# Zero-mode theory above the upper critical dimension

**Problem.** A system with a scalar order parameter and up–down symmetry fills a periodic hypercube of side $L$ in $d>4$ dimensions. Find the distribution of the order parameter near the critical point, the size dependence of the critical susceptibility, the rounding and the shift of the transition, and the limiting Binder cumulant. Extend the result to $d=4$ and evaluate it for a model of the four-dimensional Ising magnet.

## Premises and conventions

**P1 (model).** A real variable $\phi_i$ sits on each of the $V=L^d$ sites of a hypercubic lattice with unit spacing and periodic boundaries. A configuration has the weight $e^{-H}$, where $H$ is measured in units of $k_BT$:

$$H=\sum_i\left[\frac12\sum_{\mu=1}^d(\phi_{i+e_\mu}-\phi_i)^2+\frac{r_0}{2}\phi_i^2+\frac{u}{24}\phi_i^4\right].\tag{1}$$

Here $e_\mu$ is a unit lattice vector and $u>0$ is independent of temperature. The coefficient $r_0$ increases linearly with $T$ and takes the value $r_{0c}$ at the bulk critical temperature $T_c$. Hence $t=r_0-r_{0c}$ is a positive multiple of $T-T_c$.

**P2 (one loop).** The non-uniform modes are integrated out to one-loop order. This means an expansion in $u$ in which $um^2$, with $m$ the uniform part of the field, counts as order one, and in which the first correction is kept. The integral over $m$ itself is not expanded.

**P3 (large size).** The side $L$ is large, and each coefficient is kept to its leading order in $L$.

**P4 (four dimensions).** For $d=4$, logarithms of $L$ are summed by the one-loop renormalisation group. The modes are removed in thin shells of wave number, each shell with the couplings left by the previous ones, from $|k|=1$ down to $|k|=1/L$. Contributions of modes with $|k|$ of order $1/L$ are evaluated with the final couplings.

The order parameter, the susceptibility, the moment ratio and the Binder cumulant are

$$m=\frac1V\sum_i\phi_i,\qquad \chi=V\langle m^2\rangle,\qquad R=\frac{\langle m^4\rangle}{\langle m^2\rangle^2},\qquad U=1-\frac R3.\tag{2}$$

Adding a field term $-hVm$ to $H$ gives $\partial\langle m\rangle/\partial h=V(\langle m^2\rangle-\langle m\rangle^2)$. At $h=0$ the symmetry $\phi\to-\phi$ makes $\langle m\rangle=0$ in a finite system, so $\chi$ is the zero-field response.

## Step 1. Separate the zero mode

Write $\phi_i=m+\sigma_i$, with

$$\sigma_i=V^{-1/2}\sum_{k\ne0}\sigma_k\,e^{ik\cdot i},\qquad k_\mu=\frac{2\pi n_\mu}{L},$$

where the $n_\mu$ are integers and $-\pi<k_\mu\le\pi$. Because the boundaries are periodic, the uniform field is an eigenmode of the gradient term, with eigenvalue zero. The other eigenvalues are

$$\varepsilon_k=2\sum_\mu(1-\cos k_\mu),$$

and the smallest of them is $\varepsilon_{\min}\simeq4\pi^2/L^2$.

Since $\sum_i\sigma_i=0$, the terms linear in $\sigma$ drop out of the binomial expansions of $\sum_i\phi_i^2$ and $\sum_i\phi_i^4$. What remains of (1) is

$$H=V\left(\frac{r_0m^2}{2}+\frac{um^4}{24}\right)+\frac12\sum_{k\ne0}\left(\varepsilon_k+r_0+\frac{um^2}{2}\right)|\sigma_k|^2+\frac{um}{6}\sum_i\sigma_i^3+\frac{u}{24}\sum_i\sigma_i^4.\tag{3}$$

When the quadratic coefficient vanishes, each mode with $k\neq0$ is still confined by its gradient energy $\varepsilon_k$. The zero mode has no gradient energy and is confined by the quartic term. This is why P2 leaves the integral over $m$ unexpanded.

## Step 2. Integrate out the other modes

Define $W(m)$ by $P(m)\propto e^{-W(m)}=\int\mathcal D\sigma\,e^{-H}$, where $P(m)$ is the probability density of $m$.

At fixed $um^2$ the first term of (3) is of order $1/u$, and the Gaussian integral over $\sigma$ contributes at order one. The cubic term has a coefficient of order $u^{1/2}$ and a vanishing Gaussian average, so it first contributes at order $u$. The quartic term also contributes at order $u$. Both are dropped under P2. For the same reason $r_0$ may be replaced by $t$ in the Gaussian term, because $r_{0c}$ is of order $u$, as Step 3 confirms.

Put $w=t+um^2/2$. For $w>-\varepsilon_{\min}$, each of the $V-1$ real Gaussian variables gives a factor proportional to $(\varepsilon_k+w)^{-1/2}$. Up to a constant,

$$W(m)=V\left(\frac{r_0m^2}{2}+\frac{um^4}{24}\right)+\frac12\sum_{k\ne0}\ln\left(1+\frac{w}{\varepsilon_k}\right).\tag{4}$$

Introduce the lattice sums

$$S_j(L)=\frac1V\sum_{k\ne0}\varepsilon_k^{-j}.$$

Expanding the logarithm turns the last term of (4) into

$$V\left(\frac12S_1w-\frac14S_2w^2\right)+\rho,\tag{5}$$

where the remainder $\rho$ is bounded in Step 6. Now insert $w^2=t^2+tum^2+u^2m^4/4$ and collect the powers of $m$. Terms independent of $m$ cancel in the normalisation, which leaves

$$\boxed{P(m)\propto\exp\left[-L^d\left(\frac{r_Lm^2}{2}+\frac{u_Lm^4}{24}\right)\right]}\tag{6}$$

with

$$r_L=r_0+\frac u2S_1-\frac u2S_2\,t,\qquad u_L=u-\frac32u^2S_2.\tag{7}$$

## Step 3. Locate the bulk critical point

In the Brillouin zone $4k^2/\pi^2\le\varepsilon_k\le k^2$. Therefore $S_j$ has the same order of magnitude as $\int_{1/L}^{1}k^{d-1-2j}\,dk$:

$$S_j=\begin{cases}O(1),&2j<d,\\ O(\ln L),&2j=d,\\ O(L^{2j-d}),&2j>d.\end{cases}\tag{8}$$

For $2j<d$ the sum tends to the convergent zone integral $I_j=\int d^dk\,(2\pi)^{-d}\varepsilon_k^{-j}$.

The bulk critical point is the point at which $r_L$ vanishes for $L\to\infty$. Setting $t=0$ in (7) gives $r_{0c}=-uI_1/2$, which is of order $u$. Substituting $r_0=t+r_{0c}$ then gives

$$r_L=Z_Lt+\frac u2(S_1-I_1),\qquad Z_L=1-\frac u2S_2.\tag{9}$$

By (8), $S_2$ stays finite for $d>4$ and diverges for $d\le4$. This identifies four as the upper critical dimension. For $d>4$ the coefficients $Z_L$ and $u_L$ tend to constants. We take $u$ small enough that $3uI_2/2<1$, so that both constants are positive.

## Step 4. Evaluate the finite-size part of the quadratic coefficient

Use $1/\varepsilon=\int_0^\infty e^{-s\varepsilon}ds$. The sum over $k$ then factorises into $d$ equal one-dimensional sums:

$$S_1-I_1=\int_0^\infty ds\left[g_L(s)^d-L^{-d}-g_\infty(s)^d\right],\qquad g_L(s)=\frac1L\sum_{n=0}^{L-1}e^{-2s[1-\cos(2\pi n/L)]}.$$

The term $L^{-d}$ removes the zero mode, and $g_\infty$ is the integral that $g_L$ approaches for $L\to\infty$. Put $s=L^2\tau/4\pi$. At fixed $\tau$ and large $L$ the cosine may be expanded about its maximum, so that

$$g_L\to\frac{\vartheta(\tau)}{L},\qquad g_\infty\to\frac{\tau^{-1/2}}{L},\qquad \vartheta(\tau)=\sum_{n=-\infty}^{\infty}e^{-\pi n^2\tau}.$$

It follows that

$$S_1-I_1\simeq-a_dL^{2-d},\qquad a_d=\frac1{4\pi}\int_0^\infty\left[1+\tau^{-d/2}-\vartheta(\tau)^d\right]d\tau.\tag{10}$$

The Poisson summation formula gives $\vartheta(\tau)=\tau^{-1/2}\vartheta(1/\tau)$. Hence the integrand tends to $1$ for $\tau\to0$. For $\tau\to\infty$ it falls as $\tau^{-d/2}$. The integral therefore converges for $d>2$, and it is governed by $\tau$ of order one, that is, by modes with $|k|$ of order $1/L$.

To evaluate it, split the range at $\tau=1$ and map the lower part onto the upper part by $\tau\to1/\tau$. The elementary terms give $1+2/(d-2)=d/(d-2)$, so

$$a_d=\frac1{4\pi}\left[\frac{d}{d-2}-\int_1^\infty\left(1+\tau^{d/2-2}\right)\left(\vartheta^d-1\right)d\tau\right].\tag{11}$$

Quadrature gives $a_4=$ 0.1405 and $a_5=$ 0.1071.

Insert (10) in (9). In this correction term $u$ may be replaced by $u_L$, since the difference is of higher order than P2 retains:

$$r_L=Z_Lt-\frac12a_du_LL^{2-d}.\tag{12}$$

## Step 5. Rescale: rounding, shift and susceptibility

Define

$$z=(u_LV)^{1/4}m,\qquad x=r_L\sqrt{V/u_L}.\tag{13}$$

The weight (6) becomes $\exp(-xz^2/2-z^4/24)$. Temperature, size and coupling now enter the distribution of $z$ through the single variable $x$. The moments are

$$\langle z^n\rangle_x=\frac{\int_{-\infty}^\infty z^n\,e^{-xz^2/2-z^4/24}\,dz}{\int_{-\infty}^\infty e^{-xz^2/2-z^4/24}\,dz}.\tag{14}$$

With $f(x)=\langle z^2\rangle_x$, the definitions (2) read

$$\chi=\frac{L^{d/2}}{\sqrt{u_L}}\,f(x),\qquad R(x)=\frac{\langle z^4\rangle_x}{f(x)^2}.\tag{15}$$

**The two sides of the transition.** For $x\to+\infty$ the weight is a Gaussian of variance $1/x$. Then $\chi\to1/r_L$, $R\to3$ and $U\to0$. For $x<0$ the weight is proportional to $\exp[-(z^2+6x)^2/24]$, which has two maxima at $z^2=-6x$. For $x\to-\infty$ their width becomes small compared with their separation, so $\langle m^2\rangle\to-6r_L/u_L$, $R\to1$ and $U\to2/3$. The passage from disorder to order thus takes place over a range of $x$ of order one.

**Rounding and shift.** By (12) and (13), $x$ is linear in $t$:

$$x=\frac{t-t^*}{\Delta t},\qquad \Delta t=\frac{\sqrt{u_L}}{Z_L}\,L^{-d/2},\qquad t^*=\frac{a_du_L}{2Z_L}\,L^{2-d}.\tag{16}$$

The quantity $\Delta t$ is the width over which the transition is rounded. The quantity $t^*$ is the shift of the point $x=0$, at which $P(m)$ changes from one maximum to two. For $d>4$, where $u_L$ and $Z_L$ tend to constants,

$$\boxed{\Delta t\propto L^{-d/2},\qquad t^*\propto L^{2-d}.}$$

At the bulk critical point $t=0$, the scaling variable takes the value

$$x_c=-\frac{t^*}{\Delta t}=-\frac12a_d\sqrt{u_L}\;L^{2-d/2}.\tag{17}$$

This tends to zero for $d>4$: the shift vanishes faster than the rounding. A pseudocritical point defined by some other fixed value $x\neq0$ lies at $t=t^*+x\,\Delta t$, so its distance from $T_c$ is asymptotically proportional to $L^{-d/2}$. The law $L^{2-d}$ refers to the point $x=0$.

**Susceptibility.** Since $x_c\to0$ and $f$ is continuous, (15) gives

$$\boxed{\chi(T_c)\simeq\frac{f(0)}{\sqrt{u_L}}\,L^{d/2}.}\tag{18}$$

## Step 6. Bound the remainder

Let $d>4$, and hold $x$ and $z$ fixed. By (13) and (16), both $t$ and $um^2$ are of order $L^{-d/2}$, and so is $w$. Hence $w/\varepsilon_{\min}=O(L^{2-d/2})\to0$, and the expansion of the logarithm in (4) converges for large $L$.

For $|y|\le1/2$, comparison with a geometric series gives

$$\left|\ln(1+y)-y+\frac{y^2}{2}\right|\le\frac{|y|^3}{3(1-|y|)}\le\frac23|y|^3.$$

Apply this to each mode with $y=w/\varepsilon_k$:

$$|\rho|\le\frac13VS_3|w|^3=O\!\left(L^{-d/2}S_3\right).\tag{19}$$

By (8), the bound is of order $L^{6-3d/2}$ for $4<d<6$, of order $L^{-3}\ln L$ for $d=6$, and of order $L^{-d/2}$ for $d>6$. In each case it vanishes faster than the power $L^{2-d/2}$ in (17). Within P2, the quartic form (6) therefore gives both the limit $L\to\infty$ and the leading correction to it.

## Step 7. Compute the moment ratio

At $x=0$ and for even $n$, the substitution $v=z^4/24$ gives

$$\int_{-\infty}^\infty z^ne^{-z^4/24}\,dz=\frac12\,24^{(n+1)/4}\,\Gamma\!\left(\frac{n+1}{4}\right).$$

Dividing by the case $n=0$,

$$\langle z^n\rangle_0=24^{n/4}\,\frac{\Gamma\big((n+1)/4\big)}{\Gamma(1/4)}.$$

Write $f_0=f(0)$. The recurrence $\Gamma(p+1)=p\,\Gamma(p)$ yields

$$f_0=\sqrt{24}\,\frac{\Gamma(3/4)}{\Gamma(1/4)},\qquad\langle z^4\rangle_0=6,\qquad\langle z^6\rangle_0=18f_0.\tag{20}$$

The amplitude in (18) is thus $f_0=$ 1.656. The moment ratio is

$$R^*=\frac{6}{f_0^2}=\frac{\Gamma(1/4)^2}{4\,\Gamma(3/4)^2}.$$

Euler's reflection formula gives $\Gamma(1/4)\Gamma(3/4)=\pi/\sin(\pi/4)=\pi\sqrt2$. Eliminating $\Gamma(3/4)$,

$$\boxed{R^*=\frac{\Gamma(1/4)^4}{8\pi^2},\qquad U^*=1-\frac{\Gamma(1/4)^4}{24\pi^2}.}\tag{21}$$

Numerically, $R^*=$ 2.188 and $U^*=$ 0.2705. Because $x_c\to0$, these are the limits at $T_c$ for $L\to\infty$. They contain neither $u$ nor $d$, and a change in the normalisation of $m$ leaves them unaltered.

**Approach to the limit.** Differentiating (14) gives

$$\frac{d\langle z^n\rangle}{dx}=-\frac12\left(\langle z^{n+2}\rangle-\langle z^n\rangle\langle z^2\rangle\right).$$

With (20) and $6/f_0=R^*f_0$, the logarithmic derivative of $R$ at $x=0$ is

$$\frac{d\ln R}{dx}=-\frac12(3f_0-f_0)+(R^*f_0-f_0)=f_0(R^*-2).$$

Hence $U=U^*-\kappa x+O(x^2)$, with $\kappa=f_0R^*(R^*-2)/3=$ 0.2276. Inserting (17), to first order in $x_c$,

$$U(T_c)\simeq U^*+\frac12\kappa\,a_d\sqrt{u_L}\;L^{2-d/2}.\tag{22}$$

## Step 8. Pass to four dimensions

For $d=4$ the power of $L$ in (17) disappears, and the fate of $x_c$ is decided by $u_L$. The unit sphere in four dimensions has area $2\pi^2$, so

$$S_2=\frac{2\pi^2}{(2\pi)^4}\int_{1/L}^1\frac{dk}{k}+O(1)=\frac{\ln L}{8\pi^2}+O(1).$$

Following P4, write $|k|=e^{-\ell}$. A shell of thickness $d\ell$ contributes $d\ell/8\pi^2$ to $S_2$. Applied to one shell, (7) and (9) become

$$\frac{du_\ell}{d\ell}=-b\,u_\ell^2,\qquad\frac{d\ln Z_\ell}{d\ell}=-\frac b3u_\ell,\qquad b=\frac{3}{16\pi^2}.$$

From here on, $u$ and $t$ denote the values at $\ell=0$, where $Z=1$. They absorb the constant part of $S_2$. The first equation says that $d(1/u_\ell)/d\ell=b$. Dividing the second by the first gives $d\ln Z_\ell=\frac13\,d\ln u_\ell$. Integration up to $\ell=\ln L$ yields

$$u_L=\frac u\lambda,\qquad Z_L=\lambda^{-1/3},\qquad\lambda=1+bu\ln L.\tag{23}$$

The shift term in (12) comes from modes with $|k|$ of order $1/L$, so by P4 it carries the coupling $u_L$. Equations (12) to (17) therefore hold with the values (23):

$$\chi(T_c)=\frac{f(x_c)}{\sqrt u}\,L^2\lambda^{1/2},\qquad x_c=-\frac{a_4}{2}\sqrt{\frac u\lambda},\tag{24}$$

$$\Delta t=\sqrt u\,L^{-2}\lambda^{-1/6},\qquad t^*=\frac{a_4u}{2}\,L^{-2}\lambda^{-2/3}.\tag{25}$$

For $bu\ln L\gg1$ these give $\chi(T_c)\propto L^2(\ln L)^{1/2}$, a rounding proportional to $L^{-2}(\ln L)^{-1/6}$, and a shift proportional to $L^{-2}(\ln L)^{-2/3}$.

The remainder must be checked again. With the final couplings,

$$w=Z_Lt+\frac{u_Lm^2}{2}=\sqrt{u_L}\,L^{-2}\left(x-x_c+\frac{z^2}{2}\right).$$

Since $S_3=O(L^2)$, the bound $VS_3|w|^3/3$ of (19) is of order $u_L^{3/2}$. It vanishes faster than $x_c$, which is of order $u_L^{1/2}$.

Because $u_L\to0$, we again have $x_c\to0$, and **the cumulant tends to the same $U^*$ as for $d>4$**. Its approach is logarithmic. Equations (22) and (23) give

$$U(T_c)\simeq U^*+\frac{A}{\sqrt{\ln L+1/(bu)}},\qquad A=\frac{\kappa\,a_4}{2\sqrt b}.\tag{26}$$

The amplitude $A=$ 0.116 does not depend on $u$.

## Step 9. Numerical illustration: the four-dimensional Ising model

Take spins $\pm1$ with ferromagnetic nearest-neighbour coupling on a periodic lattice of $L^4$ sites. As a further premise, let their long-wavelength behaviour be described by (1), with the magnetisation per spin proportional to $m$. The constant of proportionality cancels in $U$. For the coupling we take the assumed value $u=$ 10. The entries below are those of this model, and $\chi$, $\Delta t$ and $t^*$ are in the units of (1).

With $b=$ 0.01900, the product $bu$ is 0.190. For each size, compute $\lambda$ and $u_L$ from (23) and $x_c$ from (24). Then evaluate the moments (14) at $x_c$ by quadrature, and obtain the rounding and the shift from (25).

| Quantity | $L=$ 8 | $L=$ 64 | $L=$ 512 |
|---|---|---|---|
| $\lambda$ | 1.40 | 1.79 | 2.19 |
| $u_L$ | 7.17 | 5.59 | 4.58 |
| $x_c$ | −0.188 | −0.166 | −0.150 |
| $f(x_c)$ | 2.01 | 1.96 | 1.93 |
| $\chi(T_c)/L^2$ | 0.749 | 0.829 | 0.901 |
| $L^2\Delta t$ | 2.99 | 2.87 | 2.78 |
| $L^2t^*$ | 0.563 | 0.476 | 0.417 |
| $U(T_c)$ by quadrature | 0.3156 | 0.3101 | 0.3062 |
| $U(T_c)$ from (26) | 0.3133 | 0.3083 | 0.3047 |

At all three sizes $x_c$ is negative, so the distribution at $T_c$ has two maxima. Also $|x_c|<1$, so the shift is smaller than the rounding.

Between the two larger sizes, the effective exponent $\Delta\ln\chi/\Delta\ln L$ is 2.04. It exceeds $d/2=2$ because of the factor $\lambda^{1/2}$ in (24).

The cumulant lies above $U^*$ and decreases with size. The excess $U-U^*$ is 0.0451 at $L=$ 8 and 0.0357 at $L=$ 512. Let $x_\delta<0$ solve $U(x_\delta)=(1+\delta)U^*$, with $U$ evaluated from the moments (14) by quadrature. The excess falls to a fraction $\delta$ of $U^*$ when $x_c=x_\delta$, that is, by (23) and (24), when

$$\ln L=\frac{a_4^2}{4b\,x_\delta^2}-\frac1{bu}.$$

For $\delta=$ 0.1 this gives $x_\delta=$ −0.115 and $\ln L=$ 14.4. The model thus needs a side of $L\approx$ 1.8 × 10⁶ lattice spacings to come within that fraction of the limit $U^*=$ 0.2705.

The side $L$ runs along a logarithmic axis in the figure, which shows $U(T_c)$ for $d=4$ and $u=$ 10, both by quadrature and from (26). The first-order form lies slightly below the quadrature, and the gap narrows as $L$ grows. Both curves fall so slowly that they stay well above $U^*$ over the whole range, and the quadrature crosses $(1+\delta)U^*$, with $\delta=$ 0.1, only at the marked side $L\approx$ 1.8 × 10⁶.

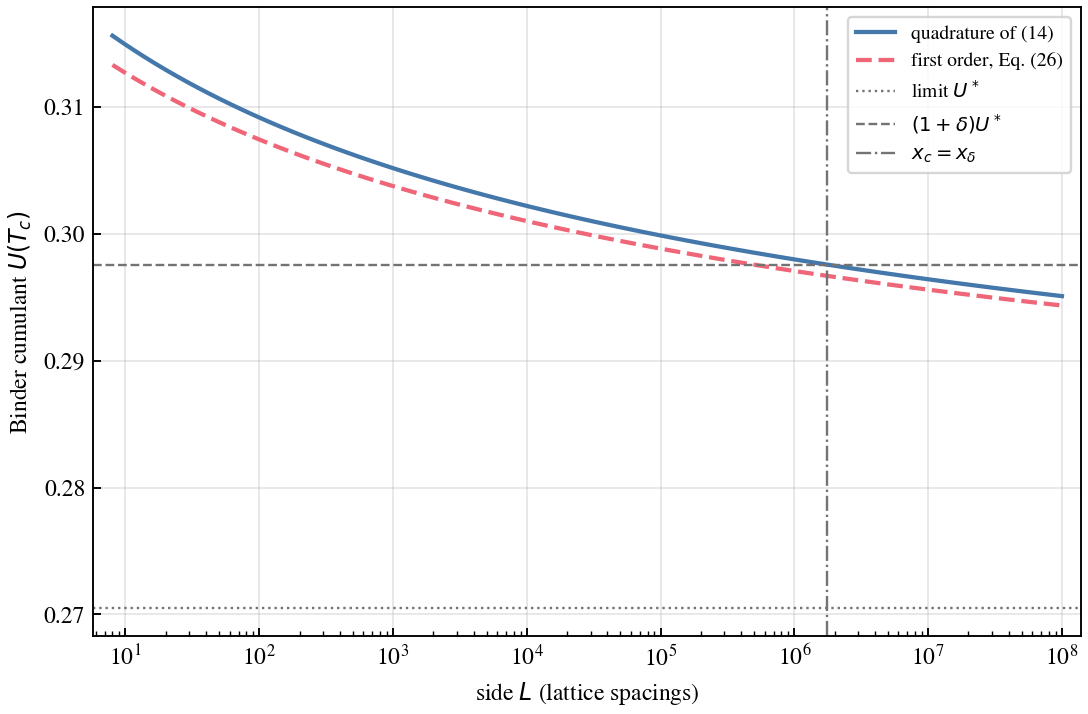

